# The Gell-Mann–Low limit from a degenerate level

## Premises and claim

I set $\hbar=1$ and take Hermitian $H_0$ and $V$ on a finite-dimensional space, with $H(\lambda)=H_0+\lambda V$. The coupling grows as $\lambda=ge^{\varepsilon\tau}$ for times $\tau\le0$, with $g,\varepsilon>0$. Let $P$ project on a degenerate level $E_0$ of $H_0$, and put $Q=1-P$ and $K=H_0-E_0$. With the phase $e^{-iE_0\tau}$ removed and a prime for $\partial_\lambda$, the Schrödinger equation is

$$i\varepsilon\lambda\,\Psi'=(K+\lambda V)\Psi. \tag{1}$$

Since $KP=0$, the solution that starts at $\lambda\to0$ from a vector $\phi$ in the range of $P$ equals $U_\varepsilon\phi$ at $\lambda=g$, where $U_\varepsilon$ is the interaction-picture propagator from $\tau=-\infty$ to $0$.

By Rellich's theorem, $H(\lambda)$ has eigenvalues $E_m(\lambda)$ and orthonormal eigenvectors $\psi_m(\lambda)$, $m=1,2,\dots$, analytic in real $\lambda$. I reserve $j,k$ for the branches that start at $E_0$, and write $\phi_j=\psi_j(0)$ and $v_j=E_j'(0)$. Differentiating the eigenvalue equation at $\lambda=0$ and applying $P$ gives

$$PVP\,\phi_j=v_j\phi_j .$$

The zero-coupling limits of the eigenstates are therefore eigenvectors of $PVP$. My premises are:

- (a) The $v_j$ are distinct.
- (b) Each $E_j(\lambda)$ is a simple eigenvalue of $H(\lambda)$ for $0<\lambda\le g$.
- (c) The overlaps $z_j=\langle\phi_j|\psi_j(g)\rangle$ are nonzero, and the vectors $P\psi_j(g)$ are linearly independent.

I will derive two statements for $\varepsilon\to0$ at fixed $g$. First, with a suitable $\varepsilon$-independent phase of $\psi_j(g)$,

$$U_\varepsilon\phi_j=e^{-i\theta_j/\varepsilon}\,[\psi_j(g)+O(\varepsilon)],\qquad \theta_j=\int_0^g\frac{E_j(\lambda)-E_0}{\lambda}\,d\lambda. \tag{2}$$

Second, with the inverse taken on the range of $P$,

$$U_\varepsilon P\,(PU_\varepsilon P)^{-1}\to\Omega, \tag{3}$$

where the Bloch wave operator is defined by $\Omega P\psi_j(g)=\psi_j(g)$ and $\Omega Q=0$.

Equation (2) decides the fate of the Gell-Mann–Low ratio. For a normalized $\phi=\sum_jc_j\phi_j$,

$$R_\varepsilon=\frac{U_\varepsilon\phi}{\langle\phi|U_\varepsilon\phi\rangle}=\frac{\sum_jc_je^{-i\theta_j/\varepsilon}\psi_j(g)+O(\varepsilon)}{\sum_jc_je^{-i\theta_j/\varepsilon}\langle\phi|\psi_j(g)\rangle+O(\varepsilon)}. \tag{4}$$

For $\phi=\phi_j$ the phase cancels and $R_\varepsilon\to\psi_j(g)/z_j$. Now let two coefficients $c_j,c_k$ be nonzero, and suppose that $R_\varepsilon$ converges. Its components along $\psi_j(g)$ and $\psi_k(g)$ have nonzero limits, because the denominator has modulus at most 1. Their quotient must then converge, but it equals $(c_j/c_k)e^{-i(\theta_j-\theta_k)/\varepsilon}+O(\varepsilon)$. By (b) the branches keep their order, so $\theta_j\ne\theta_k$ and this quotient has no limit. **The ratio converges if and only if $\phi$ is an eigenvector of $PVP$.**

## Route 1: integration by parts along an eigenvector

I fix the phase by $\langle\psi_j|\psi_j'\rangle=0$. Let $G(\lambda)$ be the unitary propagator from $\lambda$ to $g$ of the equation $i\varepsilon\lambda\Psi'=(H-E_j)\Psi$. It is the propagator of (1) times the phase $\exp[(i/\varepsilon)\int_\lambda^g(E_j(\mu)-E_0)\,d\mu/\mu]$. Hence $G\psi_j$ equals $\psi_j(g)$ at $\lambda=g$ and tends to $e^{i\theta_j/\varepsilon}U_\varepsilon\phi_j$ as $\lambda\to0$.

Differentiating the propagator with respect to its starting point gives

$$G'=\frac{i}{\varepsilon\lambda}\,G\,(H-E_j).$$

Thus $G'\psi_j=0$ and $(G\psi_j)'=G\psi_j'$. Because $\psi_j'$ is orthogonal to $\psi_j$, I can solve $(H-E_j)\eta=\lambda\psi_j'$ by

$$\eta=\sum_{m\ne j}\frac{\lambda}{E_m-E_j}\,\psi_m\langle\psi_m|\psi_j'\rangle .$$

By (b) no denominator vanishes for $0<\lambda\le g$. As $\lambda\to0$, the factor $\lambda/(E_m-E_j)$ tends to zero for a branch from another level, and to $1/(v_k-v_j)$ for a branch $k$ from $E_0$, which is finite by (a). The factor $\lambda$ supplied by the exponential switching thus compensates the closing gap, and $\eta$ is analytic on all of $[0,g]$.

Combining these relations,

$$(G\psi_j)'=\frac1\lambda G(H-E_j)\eta=-i\varepsilon\,G'\eta=-i\varepsilon\,[(G\eta)'-G\eta'].$$

I integrate from $0$ to $g$ and use $\|G\|=1$:

$$\big\|\psi_j(g)-e^{i\theta_j/\varepsilon}U_\varepsilon\phi_j\big\|\le\varepsilon\Big(\|\eta(0)\|+\|\eta(g)\|+\int_0^g\|\eta'\|\,d\lambda\Big).$$

The bracket does not depend on $\varepsilon$, which proves (2).

To reach (3), I define

$$Y=\sum_j|\psi_j(g)\rangle\langle\phi_j|,\qquad \Theta=\sum_je^{-i\theta_j/\varepsilon}|\phi_j\rangle\langle\phi_j| .$$

Then (2) says $U_\varepsilon P=[Y+O(\varepsilon)]\Theta$, and so $PU_\varepsilon P=[PY+O(\varepsilon)]\Theta$. By (c), $PY$ is invertible on the range of $P$. The whole matrix of phases cancels:

$$U_\varepsilon P(PU_\varepsilon P)^{-1}=[Y+O(\varepsilon)]\,[PY+O(\varepsilon)]^{-1}\to Y(PY)^{-1}.$$

This limit maps $P\psi_j(g)$ to $\psi_j(g)$, so it is $\Omega$.

## Route 2: factorizing the Dyson series

I insert $W=\sum_n\lambda^nW^{(n)}$ into (1) and obtain

$$W^{(0)}=P,\qquad W^{(n)}=(in\varepsilon-K)^{-1}VW^{(n-1)}. \tag{5}$$

Since $\|W^{(n)}\|\le\|V\|^n/(n!\,\varepsilon^n)$, the series converges for every $\varepsilon>0$, and $W(g)=U_\varepsilon P$. Each intermediate state in the range of $P$ contributes a pole $1/(in\varepsilon)$.

To separate the poles I seek $W=\Omega_\varepsilon A$, with $A=PWP$, $P\Omega_\varepsilon=P$ and $\Omega_\varepsilon Q=0$. The $P$ projection of (1) and the remainder give

$$i\varepsilon A'=B_\varepsilon A,\qquad B_\varepsilon=PV\Omega_\varepsilon, \tag{6}$$

$$i\varepsilon\lambda\,\Omega_\varepsilon'=(K+\lambda V)\Omega_\varepsilon-\lambda\,\Omega_\varepsilon V\Omega_\varepsilon . \tag{7}$$

With $\Omega_\varepsilon=\sum_n\lambda^n\Omega^{(n)}$ and $\Omega^{(0)}=P$, equation (7) becomes

$$\Omega^{(n)}=\frac{Q}{in\varepsilon-K}\Big[V\Omega^{(n-1)}-\sum_{l=1}^{n-1}\Omega^{(l)}V\Omega^{(n-1-l)}\Big].$$

Every resolvent now carries $Q$, so its norm is at most $1/\Delta$, where $\Delta$ is the distance from $E_0$ to the nearest other level of $H_0$. Induction gives $\|\Omega^{(n)}\|\le C_n(\|V\|/\Delta)^n$, with $C_0=1$ and $C_n=\sum_{l=0}^{n-1}C_lC_{n-1-l}$. These are the Catalan numbers, and $C_n\le4^n$. The series therefore converges on $[0,g]$, uniformly in $\varepsilon\ge0$, if

$$g<\frac{\Delta}{4\|V\|}. \tag{8}$$

Each $\varepsilon$-derivative multiplies the bound by a polynomial in $n$, so $\Omega_\varepsilon$ is also smooth in $\varepsilon$ down to zero.

The linear equation (6) with $A(0)=P$ has an invertible solution, by Liouville's formula. The product $\Omega_\varepsilon A$ is a power series that solves (1) and starts at $P$, so it is $W$. Hence $U_\varepsilon P(PU_\varepsilon P)^{-1}=\Omega_\varepsilon(g)$, and this has a limit. At $\varepsilon=0$, equation (7) is the Bloch equation

$$H\Omega_0=\Omega_0(E_0+\lambda B_0).$$

The range of $\Omega_0$ is thus invariant under $H$, and it grows continuously out of the range of $P$. Under (8), Weyl's inequality keeps the branches $E_j$ apart from those of other levels, so this range is the span of the $\psi_j$. Together with $P\Omega_0=P$, this gives $\Omega_0(g)=\Omega$ and proves (3).

The phases must come from (6), which I bring to diagonal form in the basis $\phi_j$. By the Bloch equation, $B_0$ has the real eigenvalues $\Lambda_j=(E_j-E_0)/\lambda$. They are distinct on $[0,g]$ by (a) and (b). So $B_0=S\Lambda S^{-1}$ with a smooth $S(\lambda)$, whose columns I call $s_j$, and with $S(0)=1$.

I expand $B_\varepsilon=B_0+\varepsilon\dot B+O(\varepsilon^2)$ and substitute $A=S(1+\varepsilon Z)\tilde A$:

$$i\varepsilon\tilde A'=\big[\Lambda+\varepsilon([\Lambda,Z]+M)+O(\varepsilon^2)\big]\tilde A,\qquad M=S^{-1}\dot BS-iS^{-1}S'.$$

The choice $Z_{jj}=0$, $Z_{jk}=M_{jk}/(\Lambda_k-\Lambda_j)$ removes the off-diagonal terms of order $\varepsilon$. Because $\Lambda$ is real, the propagator of the remaining diagonal part is bounded uniformly in $\varepsilon$. By Grönwall's inequality the $O(\varepsilon^2)$ term then changes $\tilde A$ by $O(\varepsilon)$. Integrating the diagonal equation,

$$A(g)\phi_j=e^{-i\theta_j/\varepsilon}\,[\kappa_js_j(g)+O(\varepsilon)],\qquad \kappa_j=\exp\Big(-i\int_0^gM_{jj}\,d\lambda\Big).$$

I multiply by $\Omega_\varepsilon(g)=\Omega+O(\varepsilon)$. The vector $\kappa_j\Omega s_j(g)$ is an $\varepsilon$-independent eigenvector of $H(g)$ with eigenvalue $E_j(g)$. It has unit norm because (1) conserves norms, and this proves (2).

## The half-filled four-site ring

For sites $r=0,\dots,3$ with periodic boundary conditions and $t>0$, I take

$$H_0=-t\sum_{r,\sigma}(c^\dagger_{r+1,\sigma}c_{r\sigma}+\text{h.c.}),\qquad V=\sum_rn_{r\uparrow}n_{r\downarrow},$$

with two electrons of each spin. The orbitals $e^{iqr}/2$ have energies $-2t\cos q$. At $E_0=-4t$, each spin fills $q=0$ and one of $q=\pm\pi/2$. This gives four determinants $|{\pm\pm}\rangle$, with the first sign for spin up.

For one spin, $n_r$ has diagonal elements $1/2$ and off-diagonal elements $(-1)^r/4$ between the two fillings. So $PVP$ splits into the pairs $|{++}\rangle,|{--}\rangle$ and $|{+-}\rangle,|{-+}\rangle$, each with the matrix

$$\begin{pmatrix}1&1/4\\1/4&1\end{pmatrix}.$$

Premise (a) fails on the fourfold level. It holds on the first pair, which has the conserved total momentum $\pi$:

$$\phi_{1,2}=\frac{|{++}\rangle\mp|{--}\rangle}{\sqrt2},\qquad v_1=\frac34,\quad v_2=\frac54 .$$

I take the part of $\phi_j$ with two doubly occupied sites, apply $H_0$ repeatedly and orthonormalize. Each chain closes after three vectors, all of them eigenvectors of $V$, and $H(\lambda)$ acts on the two chains as

$$H_1=\begin{pmatrix}2\lambda&-2t&0\\-2t&\lambda&-\sqrt{12}\,t\\0&-\sqrt{12}\,t&0\end{pmatrix},\qquad H_2=\begin{pmatrix}2\lambda&-\sqrt8\,t&0\\-\sqrt8\,t&\lambda&-\sqrt8\,t\\0&-\sqrt8\,t&\lambda\end{pmatrix}.$$

In these bases $\phi_1=(1,2,\sqrt3)/\sqrt8$ and $\phi_2=(1,\sqrt2,1)/2$. The chains have opposite parity under $r\to-r$, so they are orthogonal, and I work in their six-dimensional sum. The characteristic polynomials are

$$p_1=E(E-\lambda)(E-2\lambda)-16t^2E+24t^2\lambda,\qquad p_2=p_1-\lambda(E-\lambda)(E-2\lambda).$$

For $\lambda>0$ a common root would have to be $\lambda$ or $2\lambda$, where $p_1=\pm8t^2\lambda\ne0$. Each block is tridiagonal with negative off-diagonal entries, so its eigenvalues are simple and, by the Perron–Frobenius theorem, its lowest eigenvector $\psi_j$ can be taken positive. Hence $P\psi_j=z_j\phi_j$ with $z_j>0$, and (b) and (c) hold for every $g>0$.

I choose $g/t$ = 0.4. For the last two columns I sum (5) through order 40 at $\varepsilon/t$ = 0.05, with $\delta_j=\|U_\varepsilon\phi_j-e^{-i\theta_j/\varepsilon}\psi_j\|$ and $\delta_j^\Omega=\|(\Omega_\varepsilon-\Omega)\phi_j\|$.

| $j$ | $E_j(g)/t$ | $\theta_j/t$ | $z_j$ | $\delta_j$ | $\delta_j^\Omega$ |
|---|---|---|---|---|---|
| 1 | −3.7155 | 0.2921 | 0.99825 | 6.4 × 10⁻⁴ | 6.4 × 10⁻⁴ |
| 2 | −3.5060 | 0.4970 | 0.99935 | 4.0 × 10⁻⁴ | 4.0 × 10⁻⁴ |

For the single determinant $\phi=|{++}\rangle=(\phi_1+\phi_2)/\sqrt2$, equation (4) gives

$$\langle{--}|R_\varepsilon\rangle=\frac{wz_2-z_1}{wz_2+z_1}+O(\varepsilon),\qquad w=e^{-i(\theta_2-\theta_1)/\varepsilon}.$$

Along the sequence $\varepsilon\to0$ with $w=1$ this component tends to 5.53 × 10⁻⁴, and along that with $w=-1$ it tends to 1810. The ratio has no limit, whereas (3) takes the same determinant to $\Omega|{++}\rangle=(\psi_1/z_1+\psi_2/z_2)/\sqrt2$.

Does slower switching ever settle the mixture of $\psi_1$ and $\psi_2$ that grows out of $|{++}\rangle$? I plot the real part of the $\psi_2$ component divided by the $\psi_1$ component against $t/\varepsilon$, at $g/t$ = 0.4 and without the $O(\varepsilon)$ terms. For $R_\varepsilon$ this quotient is $w$, whose real part oscillates undamped between $-1$ and $1$ with a period of 30.7 in $t/\varepsilon$, whereas for the limit (3) it is the constant $z_1/z_2$ = 0.9989.

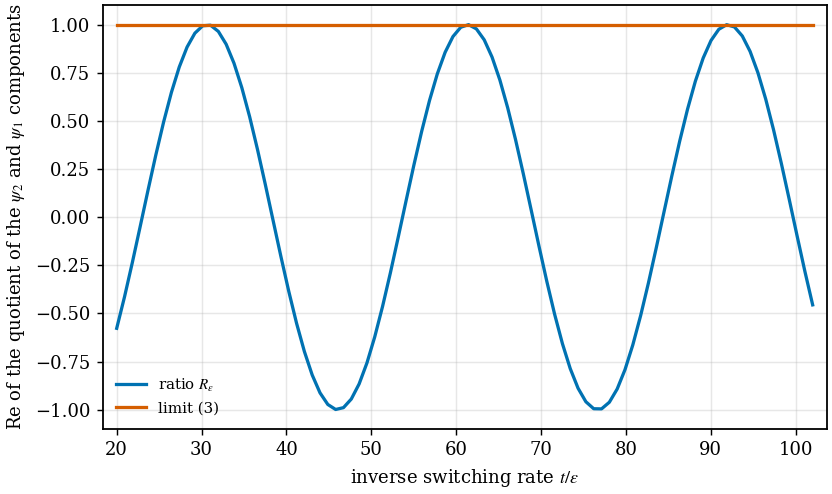

## What each route assumes

**Both routes** use a finite-dimensional space, Hermitian $H_0$ and $V$, exponential switching, and the limit $\varepsilon\to0$ at fixed $g$. Both need (a) and (b) for the phase formula (2), and $z_j\ne0$ to pass from (2) to a convergent ratio.

**Route 1** rests on the smoothness of $\eta$, which (a) secures at $\lambda=0$ and (b) secures on the rest of the path. It sets no bound on $g$. It obtains (3) from (2), and for that it takes the independence of the $P\psi_j$ as a premise. On the six-dimensional space of the ring it covers every $g>0$.

**Route 2** assumes the bound (8). Under that bound it proves the independence of the $P\psi_j$ and obtains (3) without (a) or (b), which first enter when (6) is diagonalized. On the six-dimensional space, $\Delta=4t$ and $\|V\|=2$, so it covers $g<t/2$, including the coupling in the table. On the full space with two electrons of each spin, $\Delta=2t$ and $\|V\|=2$. There it proves (3) for $g<t/4$ on the entire fourfold level, although $PVP$ leaves that level partly degenerate.